# Logic power cap set by memory in the heat path

**The statement.** When the heat of a logic die must cross $M$ memory dies to reach the sink, the temperature limit of the memory caps the logic power per unit area, $q_L$, at

$$q_{\mathrm{cap}}=\frac{D-Mq_m\left[R_s+\tfrac12(M-1)R\right]}{R_s+(M-1)R}.\tag{1}$$

Here $q_m$ is the power per unit area of each memory die and $D$ is the temperature rise above ambient allowed to the memory. $R$ is the thermal resistance between adjacent memory dies, and $R_s$ is that from the outermost die to ambient.

## Beside the premises

**What is being assumed.**

- **P1, geometry.** The logic die has index 0. The memory dies are numbered $1,\dots,M$ from the logic toward the sink, with $M\ge1$. All layers share one footprint of area $S$, are laterally uniform and have adiabatic side walls. The same sequence of layers separates each pair of adjacent memory dies.
- **P2, sources.** The state is steady. Each die releases its heat uniformly in one plane, its active plane. The fluxes $q_L\ge0$ and $q_m\ge0$ do not depend on temperature.
- **P3, transport.** Each layer obeys Fourier's law with a constant conductivity. At each point of an interface, and of the cooler, the temperature drop is a constant resistance times the local flux. The cooler ends at the ambient temperature $T_a$.
- **P4, base.** No heat leaves through the face of the logic die that points away from the sink.
- **P5, limit.** No memory active plane may be hotter than a temperature $T_m>T_a$.

**What the symbols measure.** The coordinate $z$ points toward the sink, and a flux is positive in that direction. The temperature of die $j$ means the temperature $T_j$ of its active plane, and $\theta_j=T_j-T_a$ is its rise. The limit is likewise a difference, $D=T_m-T_a$, so P5 reads $\theta_j\le D$ for $j=1,\dots,M$.

All resistances are positive and refer to unit area: a temperature drop divided by a flux, in m² K/W. Dividing one by $S$ gives the resistance of the whole footprint in K/W, and multiplying a flux by $S$ gives a power.

## Beside the derivation

**Why a pile of layers is one resistance.** By P1 and P2 nothing varies laterally, so heat flows along $z$. Between two active planes there is no source, and in a steady state no energy accumulates. The flux $q$ is therefore the same at every height in that gap. Integrating Fourier's law, $q=-k\,dT/dz$, across a layer of thickness $t$ and conductivity $k$ gives a temperature drop $qt/k$. An interface of resistance $r$ adds a drop $qr$. Successive drops add and share the factor $q$:

$$\Delta T=q\left(\sum_{\text{layers}}\frac{t}{k}+\sum_{\text{interfaces}}r\right).\tag{2}$$

Taken from one memory active plane to the next, the bracket is $R$. Taken from plane $M$ to ambient, with the cooler counted as one more interface, it is $R_s$; any substrate between the outermost active plane and the cooler thus belongs to $R_s$. Taken from the logic plane to plane 1, it defines a third resistance, $R_0$.

**Which flux crosses which gap.** Let $q_j$ be the flux just on the sink side of plane $j$. By P4 no heat leaves the logic plane toward the base, so $q_0=q_L$. The energy balance of a thin slice around memory plane $j$ says that the outgoing flux equals the incoming flux plus the heat released there: $q_j=q_{j-1}+q_m$. Applying this $j$ times gives

$$q_j=q_L+jq_m,\qquad j=0,\dots,M.\tag{3}$$

The logic flux crosses every gap, whereas the heat of a memory die crosses the gaps between that die and the sink. Combining (2) and (3),

$$\theta_M=R_s\,(q_L+Mq_m),\tag{4}$$

$$\theta_j-\theta_{j+1}=R\,(q_L+jq_m),\qquad j=1,\dots,M-1,\tag{5}$$

$$\theta_0-\theta_1=R_0\,q_L.\tag{6}$$

There are $M-1$ equations of type (5), because $M$ dies have $M-1$ gaps between them. For $M=1$ there are none.

**Why one inequality stands for $M$ of them.** The right side of (5) is non-negative by P2. Hence

$$\theta_1\ge\theta_2\ge\dots\ge\theta_M.$$

No memory die is hotter than the one next to the logic. If die 1 meets the limit, all the others meet it; if die 1 does not, P5 is violated. P5 is therefore equivalent to the single condition $\theta_1\le D$. By (3) the flux grows toward the sink while the temperature falls, so the die that sets the limit is the memory die with the least heat passing through it.

**The sum written out.** The rise of die $j$ is the rise of the outermost die plus the drops across the gaps between them. From (4) and (5),

$$\theta_j=R_s(q_L+Mq_m)+R\sum_{i=j}^{M-1}(q_L+iq_m).$$

The sum has $M-j$ terms and is zero for $j=M$. Its indices form an arithmetic progression from $j$ to $M-1$, whose mean is $(M+j-1)/2$. Replacing the sum by the number of terms times the mean term gives the whole profile:

$$\theta_j=R_s(q_L+Mq_m)+(M-j)R\left[q_L+\tfrac12(M+j-1)q_m\right].\tag{7}$$

At $j=1$ the last term becomes $(M-1)R\,(q_L+\tfrac12Mq_m)$. Collecting the terms in $q_L$ and those in $q_m$,

$$\theta_1=Aq_L+B,\tag{8}$$

with

$$A=R_s+(M-1)R,\qquad B=Mq_m\left[R_s+\tfrac12(M-1)R\right].$$

$A$ is the series resistance from die 1 to ambient. $B$ is the rise of die 1 when the logic is switched off.

**The last step.** The condition $\theta_1\le D$ reads $Aq_L\le D-B$. Since $A>0$, division keeps the direction of the inequality:

$$q_L\le\frac{D-B}{A}=q_{\mathrm{cap}}.$$

This is (1), valid under P1–P5. The memory uses up a part $B$ of its own temperature allowance, and the remainder, divided by the resistance that the logic heat meets from die 1 onward, is the flux left to the logic. The cap on logic power is $Sq_{\mathrm{cap}}$.

## Beside the result

**Where the factor one half comes from.** Equations (4)–(6) are linear, so the rises caused by separate sources add. Let memory die $i$ alone release a flux $p_i$. Its heat crosses $M-i$ gaps and then $R_s$, which raises its own plane by $p_i[R_s+(M-i)R]$. No flux passes on the logic side of that plane, so by (2) there is no temperature drop there, and die 1 has the same rise. Adding the contributions of all dies, which may now have unequal fluxes $p_i\ge0$,

$$\theta_1=Aq_L+\sum_{i=1}^{M}p_i\left[R_s+(M-i)R\right].\tag{9}$$

The number of gaps crossed, $M-i$, runs from $M-1$ down to 0, with mean $(M-1)/2$. For $p_i=q_m$ the sum in (9) is therefore $B$. The half in (1) expresses that memory heat crosses on average half of the gaps. No half multiplies $R_s$, because all the heat crosses it.

Equation (9) also orders unequal dies. Exchanging the fluxes at positions $i<j$ changes $\theta_1$ by $-(p_i-p_j)(j-i)R$, which is negative when $p_i>p_j$. The cap is thus largest when the memory fluxes increase toward the sink.

**What a watt of memory costs the logic.** Splitting the numerator of (1) gives

$$q_{\mathrm{cap}}=\frac{D}{A}-\eta\,Mq_m,\qquad \eta=\frac{R_s+\tfrac12(M-1)R}{A}=\frac12+\frac{R_s}{2A}.\tag{10}$$

Each watt shared equally among the memory dies removes $\eta$ watts from the logic cap. Since $0<R_s\le A$, the rate lies in the range $\tfrac12<\eta\le1$. For a single memory die $A=R_s$ and $\eta=1$, so that

$$q_{\mathrm{cap}}=\frac{D}{R_s}-q_m\qquad(M=1).\tag{11}$$

In that case logic and memory share one total flux, $D/R_s$, and trade it watt for watt.

**What a negative numerator means.** If $B>D$, equation (8) puts die 1 above its limit even at $q_L=0$, and no admissible logic flux exists. For $q_m>0$, the requirement $B\le D$ is a quadratic inequality in the number of dies:

$$\tfrac12RM^2+\left(R_s-\tfrac12R\right)M-\frac{D}{q_m}\le0.$$

The product of the two roots is $-2D/(Rq_m)$, which is negative, so one root is positive and the other negative. A positive $M$ satisfies the inequality up to the positive root:

$$M\le M_*=\frac{\sqrt{\left(R_s-\tfrac12R\right)^2+2RD/q_m}-\left(R_s-\tfrac12R\right)}{R}.\tag{12}$$

A positive logic flux requires $M<M_*$.

**What one more die costs.** Write $A_M$, $B_M$ and $q_{\mathrm{cap}}^{(M)}$ for a stack of $M$ dies, and hold $R$, $R_s$, $q_m$ and $D$ fixed. The definitions give

$$A_{M+1}=A_M+R,\qquad B_{M+1}-B_M=q_m(R_s+MR)=q_mA_{M+1}.$$

It follows that $D-B_{M+1}=A_Mq_{\mathrm{cap}}^{(M)}-q_mA_{M+1}$. Dividing by $A_{M+1}$,

$$q_{\mathrm{cap}}^{(M+1)}=\frac{A_M}{A_M+R}\,q_{\mathrm{cap}}^{(M)}-q_m.\tag{13}$$

Inserted next to the logic, the added die lowers a positive cap in two ways. Its resistance multiplies the previous cap by a factor below one, and its heat subtracts $q_m$. The first loss remains even if the memory dissipates nothing.

**How much a smaller $R_s$ can return.** Differentiate $Aq_{\mathrm{cap}}=D-B$ with respect to $R_s$, using $\partial A/\partial R_s=1$ and $\partial B/\partial R_s=Mq_m$:

$$\frac{\partial q_{\mathrm{cap}}}{\partial R_s}=-\frac{q_{\mathrm{cap}}+Mq_m}{A}.$$

A non-negative cap therefore rises as $R_s$ falls. For $M\ge2$ it rises toward a finite ceiling, set by the gaps inside the stack:

$$\lim_{R_s\to0}q_{\mathrm{cap}}=\frac{D}{(M-1)R}-\tfrac12Mq_m.$$

For $M=1$ there is no such gap, and (11) grows without bound as $R_s\to0$.

**Why $R_0$ is missing.** By P4 the whole logic flux enters die 1, whatever the resistance in between. $R_0$ thus drops out of the memory temperatures, but it remains in the logic temperature. From (6) and (8),

$$\theta_0=(A+R_0)\,q_L+B.$$

Suppose the logic has its own allowed rise $D_L$. The condition $\theta_0\le D_L$ gives a second cap,

$$q_{\mathrm{own}}=\frac{D_L-B}{A+R_0},\tag{14}$$

and the admissible flux is bounded by the smaller of the two. Substituting $B=D-Aq_{\mathrm{cap}}$ in (14) and subtracting $q_{\mathrm{cap}}$,

$$q_{\mathrm{own}}-q_{\mathrm{cap}}=\frac{D_L-D-R_0\,q_{\mathrm{cap}}}{A+R_0}.$$

The memory sets the tighter cap when

$$D_L-D>R_0\,q_{\mathrm{cap}},\tag{15}$$

that is, when the extra temperature allowed to the logic exceeds the drop between the logic plane and die 1 at the cap.

**What changes if the base conducts.** Replace P4 by a resistance $R_b$ from the logic plane to the same ambient, and suppose $q_{\mathrm{cap}}\ge0$. The flux sent toward the memory is now $u=q_L-\theta_0/R_b$, and equations (3)–(8) hold with $u$ in place of $q_L$. Inserting $\theta_0=(A+R_0)u+B$ gives

$$q_L=u\left(1+\frac{A+R_0}{R_b}\right)+\frac{B}{R_b}.$$

So $u$ increases with $q_L$, and by (7) every memory temperature increases with $u$. The limit is reached at $u=q_{\mathrm{cap}}$, where $\theta_1=D$ and $\theta_0=D+R_0q_{\mathrm{cap}}$. The cap on the logic flux becomes

$$q_{\mathrm{cap}}'=q_{\mathrm{cap}}+\frac{D+R_0\,q_{\mathrm{cap}}}{R_b}.$$

The added term is positive and vanishes as $R_b\to\infty$. Equation (1) is therefore a lower bound on the cap of a stack whose base also conducts to ambient.

**What survives if the logic has hot spots.** Let $q_L$ vary over the footprint, and keep the other premises. Within each layer the temperature obeys Laplace's equation. Average that equation over the footprint. By the divergence theorem the lateral derivatives turn into an integral of the normal temperature gradient along the side walls, which is zero by P1. The mean temperature thus obeys the one-dimensional equation.

The conditions at the sources, interfaces and cooler are linear with laterally uniform coefficients, so they hold for the means as well. With a bar for the footprint average, (8) becomes $\bar\theta_1=A\bar q_L+B$. A maximum is at least as large as a mean, so P5 requires $\bar q_L\le q_{\mathrm{cap}}$. If the temperature of plane 1 is not uniform, its maximum exceeds its mean, and $\bar q_L$ must stay strictly below $q_{\mathrm{cap}}$.

## In numbers: one SRAM cache die over a processor

**The model.** A cache die is bonded face to face onto a processor, with the cache substrate toward the cooler, so $M=1$. P1–P5 apply, with a footprint of 100 mm² and an ambient temperature of 320 K. The entries of the table are assumed parameters, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Cache temperature limit | 360 K |
| Processor temperature limit | 375 K |
| Cache flux $q_m$ | 10 W/cm² |
| Cache substrate thickness | 0.1 mm |
| Substrate conductivity | 100 W/(m K) |
| Thermal interface layer | 4 mm² K/W |
| Cooler, referred to the footprint | 25 mm² K/W |
| Bond and wiring layers, $R_0$ | 3 mm² K/W |

**The cap.** The substrate contributes $t/k$ = 1.0 mm² K/W. Adding the interface layer and the cooler according to (2) gives $R_s$ = 30 mm² K/W. The cache may rise by $D$ = 40 K, so the total flux available is $D/R_s$ = 133 W/cm². The cache's own heat uses $B$ = 3.0 K of the allowance. By (11),

$q_{\mathrm{cap}}$ = 123 W/cm²,

which is a processor power of 123 W beside a cache power of 10 W.

**Which limit binds.** At the cap the drop across the bond is $R_0q_{\mathrm{cap}}$ = 3.7 K, and the processor is at 363.7 K. The drop is smaller than $D_L-D$ = 15 K, so (15) holds and the cache sets the cap. The processor's own limit (14) would permit 158 W. At that power, (8) puts the cache at 370.3 K, which is 10.3 K above its limit.

**What a second cache die would take.** Assume an identical die, inserted between the processor and the first cache die with the same orientation, and joined to each through bond and wiring layers of resistance $R_0$. The gap between the two cache planes then holds one substrate and one bond, so $R$ = 4.0 mm² K/W. By (13), the added resistance removes 14.5 W from the processor's allowance and the added heat removes 10 W. The resistance costs more than the heat, and the processor cap falls from 123 W to 98.8 W.

The full cap (1) is compared in the figure with the caps for dies that add only resistance ($q_m=0$) or only heat ($R=0$), as identical cache dies are added with the other parameters held at the values above; only whole $M$ describes a stack. Heat alone takes the same 10 W for every die, whereas resistance alone takes less with each further die and never brings the cap to zero. Together they exhaust the allowance at $M_*$ = 8.8, from (12), so eight dies leave the processor only 8.3 W and nine exceed the cache limit even with the processor off.

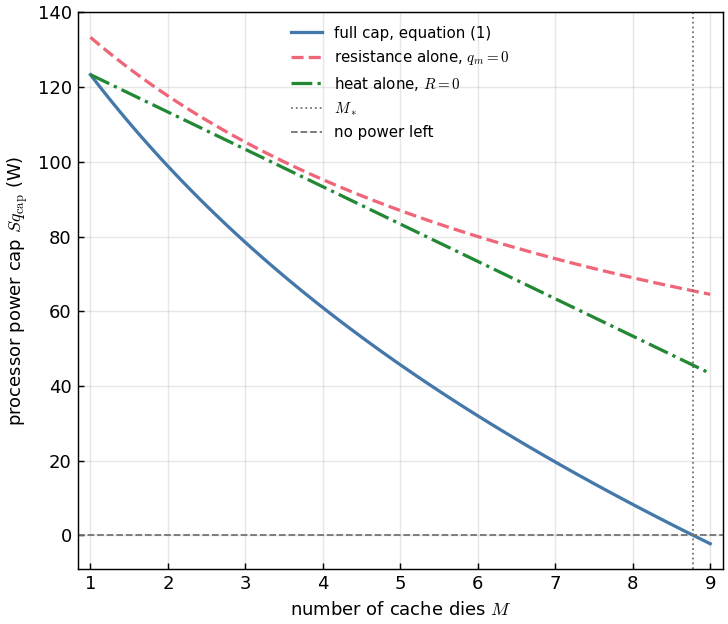

